Dear colleague,

When a grain barrier in the polysilicon channel limits the string current, heating lowers the threshold voltage at the rate

dVth/dT = −k ln(I0/Ic) / |dEb/dVg|,   (1)

where the slope of the barrier is taken at Vg = Vth(T). I derive this below in two ways, first from the current law and then by counting the carriers that clear the barrier. After that I list what each route assumes, and work out what the result says about your string.

Conventions. Vg is the voltage of the selected word line relative to the source line. Vth(T) is the value of Vg at which the string carries the fixed sensing current Ic. T is the absolute temperature, k is Boltzmann's constant and q is the positive elementary charge. Eb(Vg) is the barrier height as an energy, so its slope has the unit of charge. The channel conducts by electrons, and a higher Vg lowers the barrier. I write

L = ln(I0/Ic),   g(Vg) = −dEb/dVg > 0,

and take I0 > Ic, so that L > 0. The stored charge, the bit-line voltage and the pass voltages stay fixed while T changes. Eb has a continuous slope, and neither Eb(Vg) nor I0 depends on temperature.

FIRST DERIVATION: FOLLOWING A LINE OF CONSTANT CURRENT

The starting point is the current law

I(Vg, T) = I0 exp[−Eb(Vg)/kT].   (2)

At threshold the left side equals Ic. Taking the logarithm gives

Eb(Vth(T)) = kT L.   (3)

The barrier falls strictly with Vg, so (3) has at most one solution. It has one if the height kTL lies among the values that Eb takes over the gate range. Since g is not zero, the implicit function theorem makes Vth a differentiable function of T.

Now differentiate (3) with respect to T. On the left the temperature enters through Vth alone, and on the right L is constant because I0 and Ic are constant:

−g(Vth) dVth/dT = kL.

Division by −g(Vth) gives (1).

The same result can be read from two slopes of the current. At fixed gate voltage, (2) gives

∂(ln I)/∂T = Eb/(kT²),

and at fixed temperature it gives

∂(ln I)/∂Vg = g/(kT).

Along a line of constant current the two changes cancel, so

dVth/dT = −[Eb/(kT²)] / [g/(kT)] = −Eb/(T g).

With Eb = kTL from (3), the factor T cancels and (1) returns.

For a finite change from T1 to T2, use the barrier height E = kTL as the variable, with dE = kL dT. Let ĝ(E) denote the slope g at the gate voltage where the barrier has height E. Then

Vth(T2) − Vth(T1) = −∫ dE/ĝ(E), from E = kT1L to E = kT2L.   (4)

SECOND DERIVATION: COUNTING THE CARRIERS THAT CLEAR THE BARRIER

This route does not start from (2). It starts from electrons that arrive at a grain boundary with thermal velocities.

Let the electrons in the grain have a Maxwell–Boltzmann distribution and an isotropic effective mass m. Let v > 0 be the velocity component toward the boundary. The arriving flux between v and v + dv is proportional to

v exp(−mv²/2kT) dv.

Put E = mv²/2, so that dE = mv dv. The arriving flux, normalised to one, then has the energy density

p(E) = exp(−E/kT)/(kT),   E > 0.   (5)

Let the arriving electrons carry a total current I0, the attempt current. An electron crosses if E exceeds Eb and is turned back otherwise, and no electron returns from the far side. At threshold, the fraction of arriving electrons that crosses is therefore Ic/I0.

Step 1: heating stretches the energy scale. Multiply every energy in the distribution at T1 by T2/T1. The density becomes

(T1/T2) exp[−(E T1/T2)/kT1]/(kT1) = exp(−E/kT2)/(kT2),

which is (5) at the temperature T2. The hot distribution is thus the cold one with its energy axis stretched by T2/T1.

Step 2: the barrier must stretch by the same factor. Let E1 be the barrier height at threshold at T1. An electron with E > E1 is mapped to an energy above E1T2/T1, and an electron with E < E1 is mapped to an energy below it. A barrier of height

E2 = E1 T2/T1   (6)

therefore passes the same fraction Ic/I0 at T2. The crossing fraction falls strictly as the barrier rises, so no other height does so.

Step 3: the crossing fraction fixes the height. In the variable x = E/kT the density is exp(−x). The part above x1 = E1/kT1 is

∫ exp(−x) dx, from x1 to ∞, = exp(−x1).

Setting this equal to Ic/I0 gives x1 = L, hence E1 = kT1L. With (6), the barrier has to rise by

E2 − E1 = kL(T2 − T1).   (7)

Step 4: the gate supplies the rise. Write V1 and V2 for the two threshold voltages. By the mean value theorem there is a gate voltage ξ between them for which

E2 − E1 = −g(ξ)(V2 − V1).

Combining this with (7) gives

V2 − V1 = −kL(T2 − T1)/g(ξ).   (8)

Let T2 approach T1. The required height E2 approaches E1, and V2 approaches V1 because the inverse of a continuous, strictly falling barrier is continuous. Then ξ, which lies between them, also approaches V1. Dividing (8) by T2 − T1 and taking the limit gives (1).

In this picture the minus sign has a direct meaning. Heating sends more electrons over a given barrier, and the gate voltage has to come down to raise the barrier until the current is Ic again.

WHAT EACH ROUTE ASSUMES

Both routes use the conventions above: fixed stored charge and fixed other voltages, a temperature-independent I0 and Eb(Vg), and a barrier that falls with nonzero, continuous slope.

The first route assumes the current law (2) at the thresholds in question. It does not ask how the carriers pass the barrier. I0 is a constant of the law and needs no microscopic meaning.

The second route assumes a mechanism: Maxwell–Boltzmann electrons with an isotropic mass, one barrier that sets the string current, a sharp division between crossing and turning back at E = Eb, and no return flux. It also takes the attempt current to be independent of Vg. From these premises it derives (2), because the crossing fraction is exp(−Eb/kT).

Steps 1, 2 and 4 use less than (5). They hold for any arriving distribution that depends on energy through E/kT and has a strictly falling tail. If xc is the value of E/kT above which the fraction Ic/I0 lies, the coefficient becomes −k xc/g. The exponential form (5) is what turns xc into ln(I0/Ic).

The assumption of a constant prefactor can be relaxed in the first route. Let I0 depend on T, and let the barrier depend on both Vg and T. Differentiating Eb(Vth, T) = kT ln[I0(T)/Ic] gives

dVth/dT = −{k ln[I0(T)/Ic] + kT d(ln I0)/dT − ∂Eb/∂T}/g,   (9)

where ∂Eb/∂T is taken at fixed Vg. Two cases follow.

(a) The electron density in the grain is constant. The one-sided thermal flux is the density times √(kT/2πm), so the attempt current varies as √T. The second term in (9) is then k/2, and the magnitude of the coefficient rises by the fraction 1/(2L), with L evaluated at the temperature considered.

(b) The barrier falls linearly on heating, Eb = E0(Vg) − σT, with σ independent of Vg and T, while I0 is constant. The last term in (9) adds σ to kL. The current is then

I = I0 exp(σ/k) exp[−E0(Vg)/kT],

so a plot of ln I against 1/T at fixed Vg is a straight line with slope −E0/k and intercept ln I0 + σ/k. If you use the current given by that intercept as the prefactor in (1), the contribution of σ is already included.

SENSING CURRENT AND GATE CONTROL

Compare two strings with the same L. If one has the smaller slope ĝ(E) at every barrier height between kT1L and kT2L, equation (4) gives it the larger shift. Weaker gate control of the barrier therefore increases the cross-temperature shift.

The sensing current acts in two places. Lowering Ic raises L, but it also moves the threshold to a higher barrier, where the slope may differ. Let M = kL/ĝ(kTL) be the magnitude of the coefficient, and let ĝ be differentiable. At fixed T,

dM/dL = (k/ĝ)[1 − d(ln ĝ)/d(ln E)],   E = kTL.   (10)

A sufficiently small reduction of the sensing current increases the magnitude if the logarithmic slope d(ln ĝ)/d(ln E) is below one, and decreases it if that slope is above one. Three model barriers show the cases.

Linear barrier, Eb = g(Vp − Vg) with constant g and Vg < Vp. The logarithmic slope is 0, and the magnitude grows in proportion to L.

Quadratic barrier, Eb = a(Vp − Vg)² with a > 0 and Vg < Vp. Here ĝ = 2√(aE), the logarithmic slope is 1/2, and the magnitude grows as √L.

Reciprocal barrier, Eb = A/(Vg − V0) with A > 0 and Vg > V0. Here ĝ = E²/A, the logarithmic slope is 2, and the coefficient is −A/(kT²L). A lower sensing current now decreases the magnitude.

The rule that a lower sensing current increases the shift thus holds for constant gate control, and more generally when (10) is positive over the temperature interval for every sensing current between the original and the lowered value.

YOUR STRING BETWEEN −40 °C AND 85 °C

The absolute temperatures are T1 = 233.15 K and T2 = 358.15 K, and the sensing current is Ic = 10 nA. For the rest I use a linear model barrier with an assumed prefactor I0 = 10000 nA, an assumed slope g = γq with γ = 0.5, and an assumed zero-barrier voltage Vp = 2 V. The barrier thus falls by 0.5 eV per volt on the gate. The numbers below belong to this model.

The logarithm is L = 6.91. Equation (3) gives

Vth(T) = Vp − kTL/(γq),

and therefore:

At T1: barrier at threshold 139 meV, Vth = 1.722 V.
At T2: barrier at threshold 213 meV, Vth = 1.574 V.

The coefficient is −1.19 mV/K, and the shift from cold to hot is −149 mV. If the gate instead stays at the cold threshold, the current at T2 is I0 exp(−LT1/T2) = 111 nA.

Lowering the sensing current to 1 nA multiplies the shift of the linear model by 1.33. For a reciprocal barrier with the same I0, the same change multiplies the shift by 0.750. Halving γ in the linear model doubles its shift.

How does the shift between the cold and hot thresholds depend on the sensing current? The plot shows the current of the linear model against Vg at T1 and T2, with I0 = 10000 nA, γ = 0.5 and Vp = 2 V held fixed. The horizontal distance between the curves is the magnitude of the shift, and it widens from 149 mV at 10 nA to 198 mV at 1 nA.

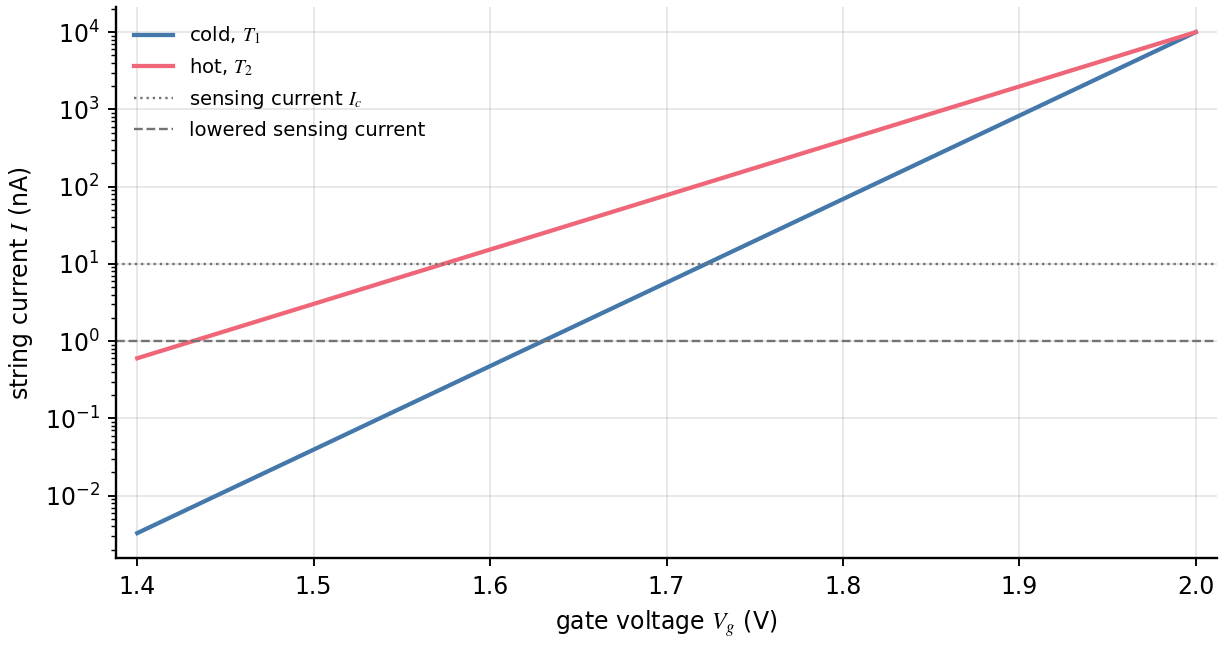

If the electron density in the grain is constant, as in case (a), and I0 has the assumed value at T1, the magnitude of the coefficient at T1 rises by 7.24 percent.

You can obtain the coefficient from transfer curves without first extracting g. The gate voltage per decade of current, at fixed T and at threshold, is

S = ln(10) kT/g.

Substituting k/g = S/(T ln 10) into (1) gives

dVth/dT = −(S/T) log₁₀(I0/Ic).   (11)

In the model, S is 92.5 mV per decade at T1 and 142 mV per decade at T2. The ratio S/T is the same at both, as constant g requires. For your own string, take S from the transfer curve at the sensing current and I0 from the intercept of ln I against 1/T at fixed Vg. If those plots are straight lines with a common intercept for different Vg, the data have the form (2), and (11) predicts the local slope of Vth(T).

One more consequence concerns programmed levels. Suppose that stored charge displaces the barrier curve rigidly along the gate axis, from Eb(Vg) to Eb(Vg − D). The displacement D changes Vth but leaves ĝ(E) unchanged, so by (4) the temperature shift is the same for every D. If programming is verified at one temperature and the cell is read at another, with the stored charge unchanged in between, every level moves by the same voltage. In the linear model this is −149 mV for cells verified at T1 and read at T2, and 149 mV for cells verified at T2 and read at T1.